# Dielectric constant of a polar fluid through third order: limits and scaling

**Student:** Dense trifluoromethane near its critical point has dipoles, packing and temperature all acting at once. What can one formula say about it?

**Lecturer:** We treat a model fluid of that kind: hard spheres of diameter $\sigma$ with rigid central point dipoles $\mu$ and no polarizability, at number density $\rho$ and temperature $T$. In SI units define
$$y=\frac{\rho\mu^2}{9\varepsilon_0k_BT},\qquad \lambda=\frac{\mu^2}{4\pi\varepsilon_0k_BT\sigma^3},\qquad \rho^*=\rho\sigma^3 .$$
The relative permittivity $\varepsilon$ depends on $\rho$, $\sigma$ and the volume $\mu^2/(4\pi\varepsilon_0k_BT)$. These three quantities share one base dimension, length, so two groups remain: $\varepsilon=\varepsilon(\rho^*,\lambda)$, with $y=4\pi\rho^*\lambda/9$. The result to be examined, through order $\mu^6$, is
$$\varepsilon=1+3y+3y^2+3y^3\left(\frac{9I}{16\pi^2}-1\right),\qquad I\to\frac{17\pi^2}{9}\ \text{ as }\rho^*\to0 .$$

## Where the triplet integral comes from

**Student:** Why does a triplet appear before any pair term?

**Lecturer:** Take a large spherical sample in vacuum with total dipole $\mathbf M$ and $N$ particles. Linear response gives
$$\frac{\varepsilon-1}{\varepsilon+2}=y\,G,\qquad G=\frac{\langle M^2\rangle}{N\mu^2}.$$
Expand $G$ in the dipolar energy about the hard-sphere fluid. The first-order pair term contains the trace of the dipole tensor, which is zero. The second-order pair term is odd in each dipole and averages to zero. What survives at second order is the chain 1–3–2. Its orientation average is $1/27$ of the trace of two dipole tensors, and that trace is $3(3\cos^2\gamma-1)/(r_{13}^3r_{23}^3)$, where $\gamma$ is the angle at particle 3. Hence
$$G=1+\frac{9y^2}{16\pi^2}J,\qquad J=\frac1V\int\!\!\int\!\!\int g_3\,\frac{3\cos^2\gamma-1}{r_{13}^3r_{23}^3}\,d\mathbf r_1d\mathbf r_2d\mathbf r_3 ,$$
with $g_3$ the hard-sphere triplet distribution and the limit of a large sphere understood.

**Student:** Those integrals reach the sample surface. Is $J$ well defined?

**Lecturer:** In the dilute limit $g_3$ forbids overlaps and is 1 otherwise. First drop the ban on overlap of 1 and 2. The dipole tensor integrated over the sample, outside a spherical hole around particle 3, vanishes unless 3 lies within $\sigma$ of the surface. That layer's volume fraction tends to zero, so this part gives nothing. Restoring the ban leaves
$$J=-\int_{r<\sigma}f(r)\,d\mathbf r,\qquad f(r_{12})=\int_{r_{13},r_{23}>\sigma}\frac{3\cos^2\gamma-1}{r_{13}^3r_{23}^3}\,d\mathbf r_3 .$$
The integral over $\mathbf r_3$ now converges absolutely.

To find $f$, Fourier transform the dipole tensor cut off at $\sigma$. It becomes $-4\pi(3\hat{\mathbf k}\hat{\mathbf k}-1)\,j_1(k\sigma)/(k\sigma)$, with $j_1$ a spherical Bessel function. The transform of a solid sphere of radius $\sigma$ is $4\pi\sigma^3j_1(k\sigma)/(k\sigma)$. Therefore $f$ is $2/\sigma^6$ times the overlap volume of two such spheres:
$$f(r)=\frac{8\pi}{3\sigma^3}\left(1-\frac{3r}{4\sigma}+\frac{r^3}{16\sigma^3}\right)\quad(r<2\sigma),\qquad f=0\quad(r\ge2\sigma).$$
Integration over $r<\sigma$ gives $J=-5\pi^2/3$.

**Student:** That is not $17\pi^2/9$.

**Lecturer:** The convention is $I=J+32\pi^2/9$. The constant is the integral of $f$ over all separations. In the dilute limit $I$ is thus the integral of $f$ over $\sigma<r<2\sigma$, that is, the triplet integral in infinite space with particle 3 integrated first. Its value is $17\pi^2/9$.

Now set $X=(\varepsilon-1)/(\varepsilon+2)=y+9Jy^3/(16\pi^2)$ and expand $\varepsilon-1=3X/(1-X)$. This returns the stated cubic coefficient for any $I$. In the dilute limit,
$$\varepsilon=1+3y+3y^2+\frac{3}{16}y^3,\qquad \frac{\varepsilon-1}{\varepsilon+2}=y-\frac{15}{16}y^3 ,$$
each through order $y^3$.

## Small and large $y$, and the role of $I$

**Student:** Which parameter should I vary first?

**Lecturer:** With $I$ fixed, the formula sees $\rho$, $\mu^2$ and $1/T$ through their product alone. For small $y$, $\varepsilon-1=3y(1+y+\dots)$: the leading law is $\rho\mu^2/T$, with relative correction $y$. The quadratic term equals the linear one at $y=1$. With the dilute $I$, the cubic term equals the quadratic one at $y=16$.

The integral $I$ sets its own scale:

| $I$ | Cubic coefficient of $\varepsilon$ | Consequence |
|---|---:|---|
| $16\pi^2/9$ | 0 | series ends at $3y^2$ through this order |
| $17\pi^2/9$ | $3/16$ | dilute hard spheres |
| $32\pi^2/9$ | 3 | Clausius–Mossotti form, $X=y$ |

A decrease of $I$ by one seventeenth from its dilute value removes the cubic term. In general $\partial\varepsilon/\partial I=27y^3/(16\pi^2)$.

**Student:** If the two dilute formulas are equivalent, I can use either at large $y$.

**Lecturer:** They are equivalent through $y^3$. If $X=y-15y^3/16$ is solved for $\varepsilon$ without further truncation, the result differs from the cubic polynomial first by $-21y^4/8$. The truncated $X$ has a maximum at $y=4/(3\sqrt5)$, whereas the polynomial rises for all positive $y$. The turning point therefore belongs to the truncation and is no evidence of a maximum in the fluid's permittivity.

## Low density at fixed coupling

**Student:** At low enough density, pairs must beat triplets. Where are they?

**Lecturer:** They enter $\varepsilon$ at order $\mu^8$. Hold $\lambda$ fixed and let $\rho^*\to0$:
$$X=y\left[1+\rho^*B(\lambda)+O(\rho^{*2})\right],\qquad B=\frac{4\pi\lambda}{3}\int_0^\lambda\frac{K(a)}{a^2}\,da .$$
Here $K(a)$ is the orientation average of $\hat{\boldsymbol\mu}_1\cdot\hat{\boldsymbol\mu}_2$ times the pair Boltzmann factor, with $a=\lambda\sigma^3/r^3$. Averaging over one dipole gives
$$K(a)=\int_0^1\frac{3c^2-1}{w}\,\frac{z\cosh z-\sinh z}{z^2}\,dc,\qquad w=\sqrt{1+3c^2},\quad z=aw .$$
For small $a$ the linear term cancels, leaving $K=\frac{2a^3}{75}\left(1+\frac{8a^2}{49}+\dots\right)$, so
$$B=\frac{4\pi\lambda^3}{225}\left(1+\frac{4\lambda^2}{49}+\dots\right).$$
The first correction equals the leading term at $\lambda=7/2$.

**Student:** Then which correction comes first, the positive pair or the negative triplet?

**Lecturer:** Let $\rho^*$ and $\lambda$ both tend to zero in fixed ratio. The two leading corrections have the same combined order:
$$X=y+\frac{\lambda^2y^2}{25}-\frac{15}{16}y^3+\dots$$
They cancel at $y=16\lambda^2/375$, or
$$\rho^*_\times=\frac{12\lambda}{125\pi}.$$
Below this density pairs raise $X$ above $y$; above it triplets lower $X$. The ratio of triplet to pair term scales as $\rho\sigma^6T/\mu^2$. This is where the diameter enters at low density, since $\sigma$ cancels from the dilute triplet term at fixed $y$.

**Student:** And for large $\lambda$?

**Lecturer:** Keep the order of limits: $\rho^*\to0$ first, then $\lambda\to\infty$. Contact pairs aligned head to tail dominate. Put $a=\lambda-s$ and $c=1-t/\lambda$. The leading weight is $e^{2\lambda-2s-3t/2}$, and the relative correction is $1/\lambda$ times
$$3s-\frac12-\frac{3t}{2}+\frac{3st}{2}+\frac{3t^2}{16}.$$
With the means $\langle s\rangle=1/2$, $\langle t\rangle=2/3$, $\langle st\rangle=1/3$ and $\langle t^2\rangle=8/9$, this averages to $2/3$. Hence
$$B=\frac{\pi e^{2\lambda}}{9\lambda^3}\left(1+\frac{2}{3\lambda}+\dots\right).$$
The pair correction $\rho^*B$ reaches 1 near $\rho^*=9\lambda^3e^{-2\lambda}/\pi$. Strong coupling thus shrinks the dilute regime exponentially.

## Numbers for the model fluid

**Student:** Put in numbers for one state.

**Lecturer:** No material data enter. The assumed parameters are $\mu$ = 1.6 D, $\sigma$ = 0.4 nm, $\rho$ = 5 nm⁻³ and $T$ = 300 K. They give $y$ = 0.431, $\lambda$ = 0.966 and $\rho^*$ = 0.320. We also assume that $I$ keeps its dilute value at this density.

| Estimate of $\varepsilon$ | Value |
|---|---:|
| Linear, $1+3y$ | 2.29 |
| Quadratic, $1+3y+3y^2$ | 2.85 |
| Cubic polynomial | 2.87 |
| Solved from $X=y-15y^3/16$ | 2.66 |
| Clausius–Mossotti, $X=y$ | 3.28 |

**Student:** The cubic term is tiny, so the series has converged.

**Lecturer:** It adds 0.0151, but that smallness comes from the near-cancellation $17/16-1$. The polynomial and the solved form differ by 0.208, all of it from orders $y^4$ and higher, which neither formula fixes. A change of $I$ by one tenth of its dilute value would shift the polynomial by 0.0256, more than the whole cubic term.

The cubic polynomial is compared here with the solved form and with Clausius–Mossotti as $\rho$ varies, at fixed $\mu$ = 1.6 D, $\sigma$ = 0.4 nm and $T$ = 300 K; the first two use the dilute $I$. The three curves start together at low density and then fan out. Beyond 6.91 nm⁻³ the solved form falls, while the polynomial keeps rising.

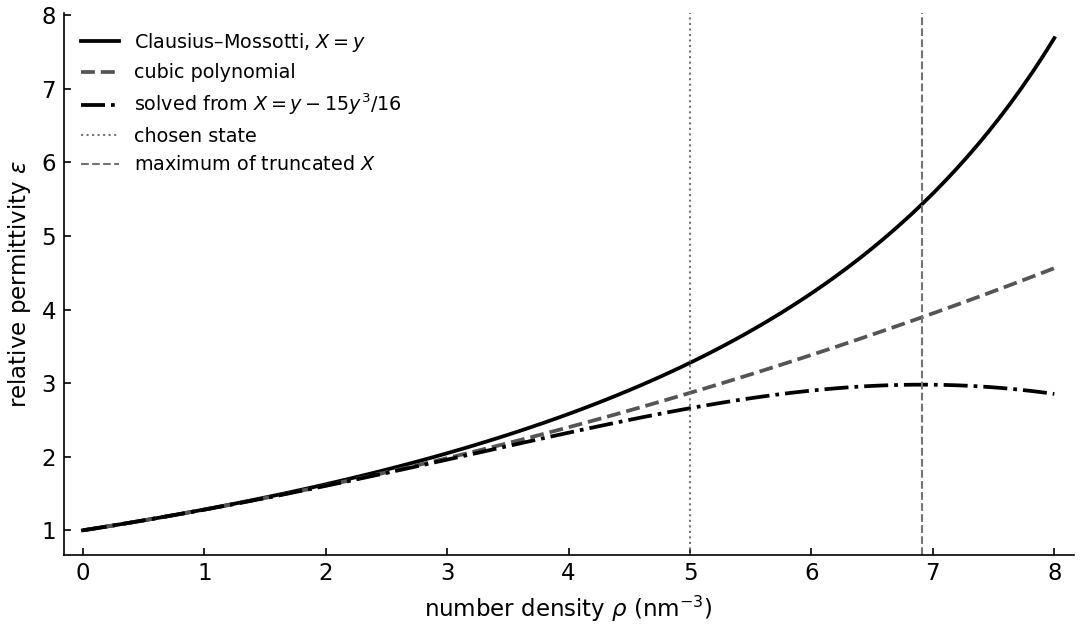

In $X$, the leading pair term is 0.00695 and the triplet term is −0.0753. The model therefore lies on the triplet side. Changing one parameter at a time, with $I$ still at its dilute value, locates the crossovers:

| Crossover | Parameter changed | Value there |
|---|---|---:|
| pair and triplet terms cancel | $\rho$ | 0.461 nm⁻³ |
| maximum of truncated $X$ | $\rho$ | 6.91 nm⁻³ |
| quadratic equals linear term | $\rho$ | 11.6 nm⁻³ |
| maximum of truncated $X$ | $T$ | 217 K |
| $\lambda=7/2$ | $T$ | 82.8 K |
| pair and triplet terms cancel | $\sigma$ | 0.269 nm |

**Student:** Can I compress the model until the cubic term overtakes the quadratic?

**Lecturer:** Not if $I$ keeps its dilute value. At this $\mu$, $\sigma$ and $T$, $y=16$ then requires 185 nm⁻³, while the closest packing of spheres, $\rho^*=\sqrt2$, allows 22.1 nm⁻³.

**Student:** And the diameter in the last row of the table?

**Lecturer:** There $\lambda$ = 3.18, and the first correction to the pair term is 0.826 of its leading part. That row is a leading-order estimate. At the chosen state the same fraction is 0.0761, so the sign of the comparison between these pair and triplet terms survives this correction.